Premises and notation

I follow the diatomic fragment of a one-photon dissociation and ask how its angular momentum j is distributed in the laboratory. The parent molecules are isotropically oriented and no static field acts. The light is weak, is linearly polarised along the laboratory z axis (unit vector e), and couples through the electric transition dipole μ. I count the fragments of a chosen rotational level whatever their recoil direction. Angular momenta are in units of ħ, a hat marks a unit vector, and Pₖ is a Legendre polynomial, with P₂(x) = (3x² − 1)/2.

I define the alignment as

A ≡ A₀⁽²⁾ = ⟨3j_z² − j²⟩/j².   (1)

For a quantum level, j² in this formula has the value j(j + 1) and j_z has the values m = −j, …, j. In the high-j limit I treat j as a classical vector at an angle θ to z, so that

A = 2⟨P₂(cos θ)⟩.   (2)

An isotropic distribution has A = 0. Positive A means that j favours the z axis, and negative A that it favours the plane normal to z.

Problem 1. What orientation does the light select?

Find the distribution of the angle θ_μ between μ and z at the moment of absorption, and its Legendre moments.

Solution. In first-order perturbation theory, absorption launches on the excited surface the nuclear wavepacket

Φ(0) = (μ·e)Ψ₀,   (3)

where Ψ₀ is the initial nuclear wavefunction. The packet evolves under the excited-state Hamiltonian, and light of a definite frequency selects its component at the corresponding total energy. In the high-j limit I represent the packet by classical trajectories whose starting points carry the weight |Φ(0)|².

For a real dipole and a fixed internal geometry, this weight is proportional to cos²θ_μ. The integral of cos²θ_μ over the sphere is 4π/3, so the normalised distribution per unit solid angle is

w = 3cos²θ_μ/(4π) = [1 + 2P₂(cos θ_μ)]/(4π).   (4)

The Legendre polynomials are orthogonal, and the average of Pₖ² over the sphere is 1/(2k + 1). Hence

⟨P₂(cos θ_μ)⟩ = 2/5,   (5)

and every other moment with k > 0 vanishes.

Problem 2. How is this orientation passed on to j?

Let χ be the angle between μ at the moment of absorption and the final j, so that cos χ = μ̂·ĵ. Express A through the distribution of χ, and find the laboratory distribution of j.

Solution. I take one trajectory and rotate it rigidly, positions and momenta together. The Hamiltonian is rotationally invariant, so the result is another trajectory with the same χ and the same |j|. In an isotropic sample all these copies are equally likely before absorption. The light weights them by cos²θ_μ, which does not change under a rotation about μ. Therefore θ_μ is independent of χ, and the azimuth φ of j about μ is uniformly distributed.

Measuring φ from the plane that contains μ and z, I have

cos θ = cos θ_μ cos χ + sin θ_μ sin χ cos φ.

The average of cos φ is 0 and that of cos²φ is 1/2, so

⟨cos²θ⟩_φ = cos²θ_μ cos²χ + (1/2) sin²θ_μ sin²χ.

Substituting cos² = (1 + 2P₂)/3 and sin² = 2(1 − P₂)/3 for each angle turns this into

⟨P₂(cos θ)⟩_φ = P₂(cos θ_μ) P₂(cos χ).   (6)

I average over θ_μ with (5), then over the trajectories that end in the chosen level, and insert the result in (2):

A = (4/5)⟨P₂(μ̂·ĵ)⟩.   (7)

The factor 4/5 is the 2 of definition (2) times the 2/5 of the optical selection. Since P₂ lies between −1/2 and 1, the high-j alignment lies between −2/5 and +4/5. It is +4/5 for j parallel or antiparallel to μ, and −2/5 for j perpendicular to μ.

By the addition theorem for spherical harmonics, (6) holds with any Pₖ in place of P₂. The moments that vanish for μ therefore vanish for j too, and the distribution of j per unit solid angle is

W(θ) = [1 + (5/2)A P₂(cos θ)]/(4π).   (8)

At A = 4/5 this is 3cos²θ/(4π), and at A = −2/5 it is 3sin²θ/(8π).

Problem 3. Where does j point when a triatomic breaks up?

A triatomic starts from a bent geometry with zero total angular momentum and separates into an atom and a diatomic. Show that the final j is normal to the initial molecular plane.

Solution. I use Jacobi vectors: r is the bond vector of the diatomic, and R runs from its centre of mass to the atom. Their reduced masses are m₁ and m₂, and the angle between them is γ. The normal to the plane is n = (r̂ × R̂)/sin γ. My nuclear Hamiltonian is the kinetic energy of these two vectors plus a potential V(|r|, |R|, γ), with no electronic angular momentum.

The rotational and orbital angular momenta are given by

ħj = m₁ r × dr/dt,   ħl = m₂ R × dR/dt,

and their sum is J. Turning r about n by a small positive angle reduces γ by that angle, whereas turning it about an axis in the plane leaves γ unchanged to first order. The torques are therefore

ħ dj/dt = (∂V/∂γ) n,   ħ dl/dt = −(∂V/∂γ) n,   (9)

and J is conserved.

With J = 0, I have j = −l. By construction j is perpendicular to r and l is perpendicular to R, so j is perpendicular to both and lies along n. A component of dr/dt along n would give j a component in the plane, so dr/dt lies in the plane. The same argument applies to dR/dt. The forces lie in the plane as well, because V is a function of the internal geometry.

Positions, velocities and forces thus all lie in the initial plane, and the motion stays there. The final angular momentum is

j = ±|j| n,   (10)

for any potential of this form and any duration of the break-up.

Problem 4. What does the electronic symmetry fix?

Take a spin-free electronic Hamiltonian and a ground state that is even under reflection in the nuclear plane. Find A for excited states of each symmetry, and for a mixture of the two.

Solution. At fixed nuclei, the reflection commutes with the electronic Hamiltonian. I label the even states A′ and the odd states A″. The in-plane components of the dipole operator are even, and its normal component is odd. A matrix element vanishes when its integrand is odd.

For A′ ← A′ the normal component vanishes, so μ lies in the plane. By (10), μ is then perpendicular to j, whichever direction it takes within the plane. For A″ ← A′ the in-plane components vanish, so μ lies along n and hence along the axis of j. Equation (7) gives

A′ ← A′:  A = −2/5,
A″ ← A′:  A = +4/5.   (11)

Now let packets of both symmetries reach the same final channel. I write its amplitude as d·e, where d is a complex vector fixed in the molecular frame. Its normal component d_n comes from the A″ packet and its in-plane part d_p from the A′ packet.

I hold the angle θ between j and z fixed and average over rotation of the molecule about n. The cross term between d_n and d_p is linear in the cosine and sine of that rotation angle, so it averages to zero and leaves

⟨|d·e|²⟩ = |d_n|² cos²θ + (1/2)|d_p|² sin²θ.

Both cos²θ and (1/2)sin²θ average to 1/3 over the sphere. The share of the fragments that comes from A″ absorption is therefore f = |d_n|²/(|d_n|² + |d_p|²), with numerator and denominator each summed over the channels counted. The two angular shapes are those found below (8), so

A = (4/5)f − (2/5)(1 − f) = (6f − 2)/5,
f = 1/3 + (5/6)A.   (12)

The relative phase of the two packets does not enter this result.

Problem 5. How is the high-j limit approached?

Treat the nuclear motion quantum mechanically with the Hamiltonian of Problem 3. Start from a parent with J = 0, include the angular momentum of the photon, and find A for a level j ≥ 1.

Solution. For J = 0, Ψ₀ is a function of |r|, |R| and γ. By Problem 4 the transition dipoles have the forms

A′:  μ = a₁ r̂ + a₂ R̂,
A″:  μ = a₃ r̂ × R̂,

where a₁, a₂ and a₃ are functions of the same three variables. In both cases the packet (3) is the z component of a vector, so it has J = 1 and projection M = 0. Under the inversion (r, R) → (−r, −R), the A′ packet is odd and the A″ packet is even. Propagation and the selection of an energy both preserve J, M and this parity.

A product state with quantum numbers j and l has parity (−1)^(j+l), and coupling to J = 1 requires l = j − 1, j or j + 1. Thus the A″ packet ends in l = j, and the A′ packet ends in l = j ± 1.

For each l, the population of sublevel m is the squared Clebsch–Gordan coefficient p(m) = ⟨j m, l −m|1 0⟩²:

l = j:  p = 3m²/[j(j + 1)(2j + 1)],
l = j + 1:  p = 3[(j + 1)² − m²]/[(j + 1)(2j + 1)(2j + 3)],
l = j − 1:  p = 3(j² − m²)/[j(2j − 1)(2j + 1)].

Here j² is the plain square of the quantum number. I need two sums over m from −j to j:

Σm² = j(j + 1)(2j + 1)/3,
Σm⁴ = (Σm²)(3j² + 3j − 1)/5.

They give ⟨m²⟩ = (3j² + 3j − 1)/5, j(j + 2)/5 and (j² − 1)/5 for the three cases in order. Definition (1) reads A = 3⟨m²⟩/[j(j + 1)] − 1, so

A(l = j) = 4/5 − 3/[5j(j + 1)],
A(l = j + 1) = −2/5 + 3/[5(j + 1)],
A(l = j − 1) = −2/5 − 3/(5j).   (13)

Integration over the recoil direction removes the interference between different l, because the spherical harmonics of R̂ are orthogonal. An A″ transition therefore gives the first line of (13). An A′ transition gives a weighted mean of the other two lines, with weights set by the dynamics.

As j → ∞ I recover (11), with a correction of order 1/j² for A″ and at most of order 1/j for A′. For every j ≥ 1 the A″ value is at least 1/2 and the A′ value is at most −1/10. In this model the sign of A identifies a pure transition at every such j.

Problem 6. How prompt must the break-up be if the parent rotates?

Return to classical trajectories and allow J ≠ 0. At absorption, let the diatomic have an angular momentum j₀ of size at most j_in, with j_in < |j|. Let the torque act for a time τ and keep its sense, while the normal to the plane turns at a rate of at most ω. Bound A and f.

Solution. Equation (7) still holds, since its derivation made no use of J = 0. I need the angle α between the final j and the normal n₀ at absorption, and I orient n₀ along the initial torque.

By (9) the torque lies along the instantaneous normal, so it stays within a cone of half-angle ωτ about n₀. For ωτ < π/2 this cone is convex, and the accumulated change Δj = j − j₀ lies within it too.

The tip of Δj lies within a sphere of radius j_in about the tip of j. The tangents from the origin to that sphere make an angle arcsin(j_in/|j|) with j, which bounds the angle between j and Δj. Adding the two angles gives

α ≤ α_max = ωτ + arcsin(j_in/|j|).   (14)

I require α_max < π/2 and write s = sin²α_max. Equation (7) can be written A = (6⟨cos²χ⟩ − 2)/5. For A″ the dipole lies along n₀, so cos²χ = cos²α ≥ 1 − s. For A′ it is perpendicular to n₀, so cos²χ ≤ sin²α ≤ s. Therefore

A′:  −2/5 ≤ A ≤ −2/5 + 6s/5,
A″:  4/5 − 6s/5 ≤ A ≤ 4/5.   (15)

If s < 1/3, the first range is wholly negative and the second wholly positive. I call the dissociation prompt when it meets this condition, that is, when

τ < τ_c = [arcsin(1/√3) − arcsin(j_in/|j|)]/ω.   (16)

For a mixture I add the two families of trajectories with weights 1 − f and f. The apparent share f₀ = 1/3 + (5/6)A equals ⟨cos²χ⟩, so it satisfies f(1 − s) ≤ f₀ ≤ f + (1 − f)s. Solving for f gives

(f₀ − s)/(1 − s) ≤ f ≤ f₀/(1 − s).   (17)

Problem 7. How do I read A from a signal?

A weak probe drives a one-photon Q line, whose upper level has the same j as the lower one. Its linear polarisation e_p makes an angle Θ with z. The signal is proportional to the absorption, and the alignment is unchanged between break-up and probing. Find A from the ratio ρ of the signals at Θ = 0 and Θ = π/2.

Solution. By the Wigner–Eckart theorem, a sublevel with projection m′ along e_p absorbs on a Q line in proportion to m′². The signal is therefore proportional to ⟨(j·e_p)²⟩.

I put e_p in the xz plane. The fragment ensemble is symmetric about z, so ⟨j_x²⟩ = ⟨j_y²⟩ and ⟨j_x j_z + j_z j_x⟩ = 0. Definition (1) then gives

⟨j_z²⟩/j² = (1 + A)/3,   ⟨j_x²⟩/j² = (1 − A/2)/3,

for a quantum level and for a classical vector alike. The signal is

S(Θ) ∝ (1 + A)cos²Θ + (1 − A/2)sin²Θ = 1 + A P₂(cos Θ).

It follows that

ρ = (1 + A)/(1 − A/2),
A = 2(ρ − 1)/(ρ + 2),
f₀ = (2ρ − 1)/(ρ + 2).   (18)

The limits (11) correspond to ρ = 1/2 for A′ and ρ = 3 for A″.

Problem 8. CO from OCS at 222 nm

I model OCS with the Hamiltonian of Problem 3 and the masses m_O = 16 amu, m_C = 12 amu and m_S = 32 amu. I assume an A′ ground state and the following model parameters:

• The CO fragment is a rigid rotor with bond length r₀ = 1.15 Å.
• The threshold from the initial parent level to S plus non-rotating CO is D = 4.3 eV.
• The fragments accelerate uniformly from rest to their final relative speed over a distance L = 1.5 Å, and the torque acts during that time.
• For a rotating parent, the premises of Problem 6 hold with ω = 10¹² rad/s and j_in = 3.

The probe selects CO in j = 50 on an assumed Q line. Decide whether the break-up is prompt, predict the alignment for each pure symmetry, and interpret a made-up reading ρ = 0.7. All the numbers that follow belong to this model.

Solution. The photon energy at wavelength λ is hc/λ = 5.58 eV. The reduced masses are

m₁ = m_C m_O/(m_C + m_O) = 6.86 amu,
m₂ = m_S(m_C + m_O)/(m_S + m_C + m_O) = 14.9 amu.

The probed level has the rotational energy

E_rot = ħ²j(j + 1)/(2m₁r₀²) = 0.588 eV.

This leaves E_t = hc/λ − D − E_rot = 0.697 eV for translation, so the level is energetically open. The final relative speed is v = √(2E_t/m₂) = 3.00 km/s, and uniform acceleration gives τ = 2L/v = 100 fs.

With |j| = √[j(j + 1)], the two terms of (14) are ωτ = 0.100 rad and arcsin(j_in/|j|) = 0.0594 rad. Hence α_max = 0.159 rad and s = 0.0252. The limit (16) is τ_c = 556 fs. Since τ is shorter than this, the model dissociation is prompt.

For a pure A′ ← A′ transition I predict:

• High-j limit with J = 0, from (11): A = −2/5 and ρ = 1/2.
• Quantum level with a J = 0 parent, from (13): A between -0.412 and -0.388.
• Rotating parent, from (15): A between −2/5 and -0.370, so ρ is at most 0.532.

For a pure A″ ← A′ transition I predict:

• High-j limit with J = 0: A = +4/5 and ρ = 3.
• Quantum level with a J = 0 parent: A = 0.7998.
• Rotating parent: A between 0.770 and 4/5, so ρ is at least 2.88.

By (18), the made-up reading gives A = -0.222, and by (7) this means ⟨P₂(μ̂·ĵ)⟩ = -0.278. The alignment lies above both A′ ranges and below all the A″ values. Within the model, neither pure transition accounts for it, and (12) gives the A″ share f₀ = 0.148.

I bound this share for finite j and for parent rotation separately. For finite j, I write A = f A(l = j) + (1 − f)A_p, where A_p is the alignment from the A′ packet. Then

f = (A − A_p)/[A(l = j) − A_p].

Letting A_p run between the last two lines of (13) puts f between 0.140 and 0.157. For the rotating parent, (17) puts f between 0.126 and 0.152.

For parent rotation to explain the reading with f = 0, (17) would require s ≥ f₀. By (14) the torque would then have to act for at least

[arcsin √f₀ − arcsin(j_in/|j|)]/ω = 336 fs,

which is longer than the model's 100 fs. For this model of OCS at 222 nm, the reading therefore assigns most of the CO in j = 50 to an A′ ← A′ transition, with μ in the molecular plane and perpendicular to j. The remainder, 15 % in the high-j limit with J = 0, comes from an A″ ← A′ transition, with μ along the axis of j.

The plot below shows the bounds (15) against the duration τ of the torque, for j = 50, j_in = 3 and ω = 10¹² rad/s; a pure transition lies between its curve and its limit, −2/5 for A′ or +4/5 for A″. At the model's 100 fs both ranges are narrow, and the reading A = -0.222 falls in neither. The A′ range widens to reach the reading only at 336 fs, and it reaches zero at τ_c = 556 fs, where the break-up ceases to be prompt.

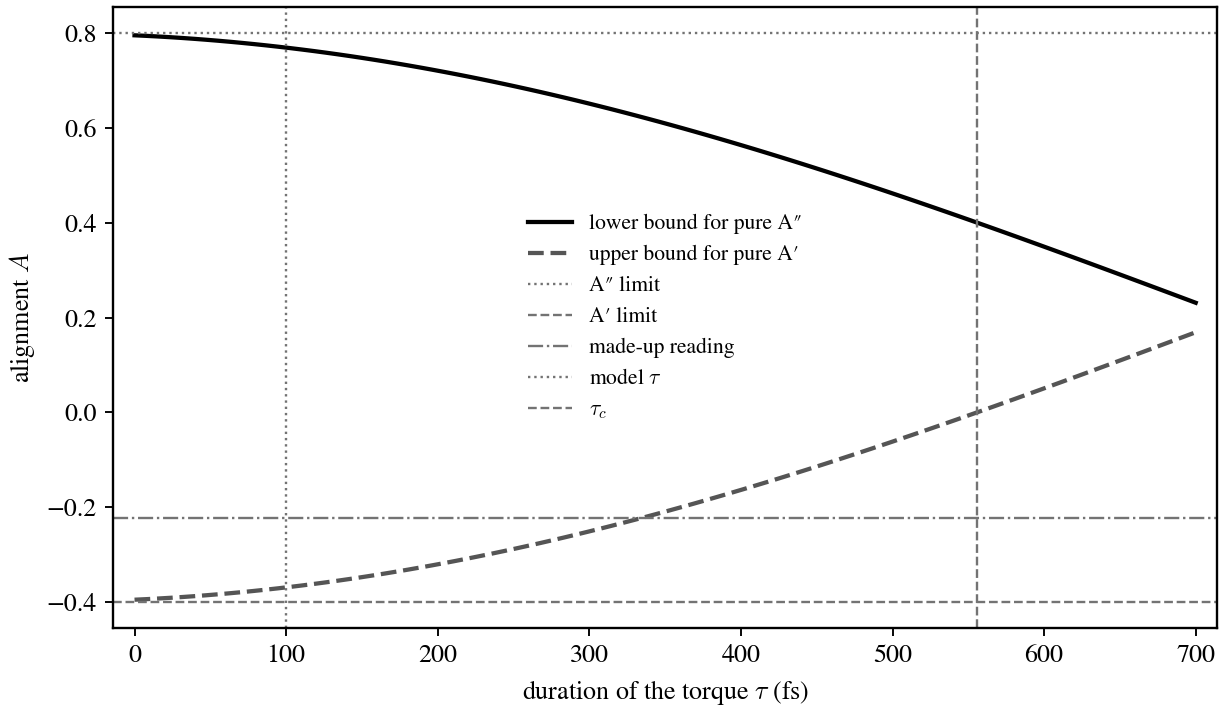

